# Barrier error of a learned potential: a two-coordinate vacancy hop

**Convention.** $V$ is the reference potential energy surface, and the neural-network potential gives $V+\delta V$, so an error means learned minus reference. A barrier is the energy of a first-order saddle minus the energy of the initial minimum, each relaxed on its own surface. I want the barrier error through second order in $\delta V$.

## The general statement

I scale the error with a number $\lambda$ and follow a stationary point $x_\lambda$ of $V+\lambda\,\delta V$. My premises are that $V$ and $\delta V$ are three times continuously differentiable near the reference stationary point $x_0$, and that the Hessian $H$ of $V$ at $x_0$ is invertible. The implicit function theorem then gives a twice continuously differentiable branch $x_\lambda$ for small $\lambda$.

Let $W(\lambda)=V(x_\lambda)+\lambda\,\delta V(x_\lambda)$. The total gradient vanishes on the branch, so the motion of the point drops out of the first derivative:

$$W'(\lambda)=\delta V(x_\lambda).$$

Differentiating the stationarity condition at $\lambda=0$ gives $Hx'_0+g=0$, with $g=\nabla\delta V(x_0)$. Hence $W''(0)=g\cdot x'_0=-g^{T}H^{-1}g$, and

$$W(\lambda)=V(x_0)+\lambda\,\delta V(x_0)-\tfrac{\lambda^2}{2}\,g^{T}H^{-1}g+O(\lambda^3).$$

Subtracting the minimum from the saddle gives the barrier error

$$\Delta B=\Big[\lambda\,\delta V-\tfrac{\lambda^2}{2}\,g^{T}H^{-1}g\Big]_{\rm min}^{\rm saddle}+O(\lambda^3).$$

Each bracket uses its own $g$ and $H$, taken at the reference stationary point.

The signs follow from the eigenvalues of $H$. At the minimum all are positive, so relaxation lowers the minimum or leaves it unchanged, which cannot lower the barrier. At the saddle, a gradient error along the unstable mode raises the barrier, and one along a stable mode lowers it.

## The smallest model with all three effects

I represent an oxygen vacancy hop in HfO$_2$ by two dimensionless coordinates. The hop coordinate $s$ is 0 at the initial minimum and 1 at the saddle. The coordinate $q$ is a displacement of the neighbouring Hf atoms, divided by a fixed length. The model surfaces are

$$V=E(3s^2-2s^3)+\tfrac12 kq^2,\qquad \delta V=fs+bsq,$$

with $E,k>0$. The cubic describes the initial well and the saddle; I don't use it for the final well.

The reference barrier is $E$. The ingredients of the general formula are:

- Minimum $(0,0)$: $\delta V=0$, $g=(f,0)$, $H=\mathrm{diag}(6E,k)$.
- Saddle $(1,0)$: $\delta V=f$, $g=(f,b)$, $H=\mathrm{diag}(-6E,k)$.

With $w=b^2/(2k)$, the general statement at $\lambda=1$ predicts

$$\Delta B_2=f+\frac{f^2}{12E}+\frac{f^2}{12E}-w=f+\frac{f^2}{6E}-w.$$

The two equal terms come from the minimum and from the unstable mode of the saddle. The last term comes from the stable mode of the saddle.

## Closed solution

Now I relax on the learned surface without expanding. Stationarity in $q$ gives $q=-bs/k$. Inserting this leaves a cubic in $s$,

$$U(s)=-2Es^3+(3E-w)s^2+fs .$$

Its derivative vanishes at

$$s_\pm=\tfrac12(m\pm D),\qquad m=1-\frac{w}{3E},\qquad D=\sqrt{m^2+\frac{2f}{3E}} .$$

I take $f>0$, which makes the radicand positive. Since $U'(s)=-6E(s-s_-)(s-s_+)$, the curvature is $6ED$ at $s_-$ and $-6ED$ at $s_+$. With $k>0$, the first point is a minimum of the full surface and the second a first-order saddle. Integrating $U'$ between them gives the learned barrier

$$B=ED^3=E\left[\left(1-\frac{w}{3E}\right)^2+\frac{2f}{3E}\right]^{3/2}.$$

To compare orders I replace $f\to\lambda f$ and $b\to\lambda b$, hence $w\to\lambda^2w$. Expansion gives

$$B-E=\lambda f+\lambda^2\left(\frac{f^2}{6E}-w\right)-\lambda^3\left(\frac{fw}{3E}+\frac{f^3}{54E^2}\right)+O(\lambda^4).$$

The first two orders are those of the general statement, term by term.

## Numbers

I use assumed parameters throughout: $E=$ 0.8 eV, $k=$ 12 eV, $f=$ 0.12 eV and $b=$ 0.8 eV. The results belong to this model and are not material data for HfO$_2$.

The second-order pieces are 1.50 meV from the minimum, 1.50 meV from the unstable mode and $-$26.7 meV from the stable mode. The table compares the closed solution with the second-order formula; energies are in meV.

| $\lambda$ | closed $B-E$ | second order | residual | residual$/\lambda^3$ |
|---|---:|---:|---:|---:|
| 1 | 95.279 | 96.333 | −1.05 | −1.05 |
| 1/2 | 53.931 | 54.083 | −0.152 | −1.22 |
| 1/4 | 28.501 | 28.521 | −0.0203 | −1.30 |

The last column moves toward the third-order coefficient, −1.38 meV. This confirms that the mismatch starts at third order.

Truncating the expansion in $\lambda$ at first or second order gives the two approximations plotted here with the closed $B-E$, at fixed $E=$ 0.8 eV, $k=$ 12 eV, $f=$ 0.12 eV and $b=$ 0.8 eV. Up to $\lambda=1$ the second-order curve is barely distinguishable from the closed one, while the first-order line already lies clearly above both. For larger errors the second-order curve also separates and overestimates the barrier error.

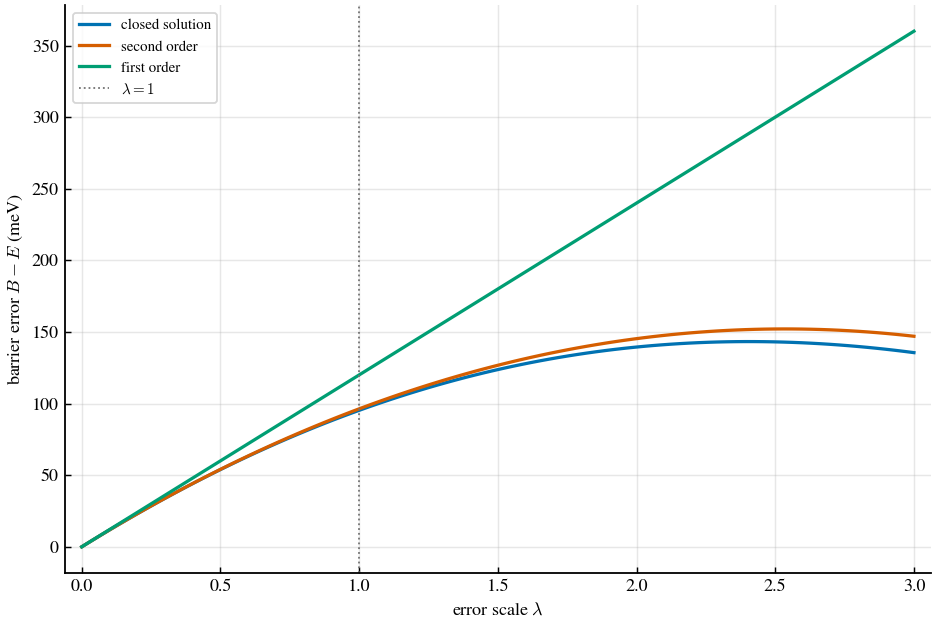

For kinetic Monte Carlo I look at the factor $e^{-B/k_{\rm B}T}$ alone, without the rate prefactor. At 600 K the full barrier error multiplies it by 0.158. Using $f$ alone, the error at the fixed reference geometries, would give 0.0982.

## Two consequences

**Correct energies at two points do not ensure a correct barrier.** Set $f=0$ and keep $0<w<3E$. Then $\delta V$ vanishes at both reference stationary points, but the learned barrier is

$$B=E\left(1-\frac{w}{3E}\right)^3<E.$$

With the same $E$, $k$ and $b$ its error is −26.4 meV. The cause is the force error $-b$ on $q$ at the saddle.

**Energies at both sets of geometries recover the second order.** Let $G(\lambda)$ be $\delta V$ at the saddle of $V+\lambda\,\delta V$ minus $\delta V$ at its minimum. From $W'=\delta V(x_\lambda)$,

$$\Delta B(\lambda)=\int_0^\lambda G(\lambda')\,d\lambda'=\frac{\lambda}{2}\,[G(0)+G(\lambda)]+O(\lambda^3).$$

The second equality follows by inserting $G(\lambda)=G(0)+\lambda G'(0)+O(\lambda^2)$ on both sides. So I can average the energy errors at the reference and the learned geometries, with no Hessian.

In the model at $\lambda=1$,

$$G(0)=f,\qquad G(1)=D\,(f-2wm).$$

These are 120 meV and 69.8 meV. Their mean is 94.9 meV, against 95.3 meV from the closed solution. The mean is closer to the closed result than either single-geometry error.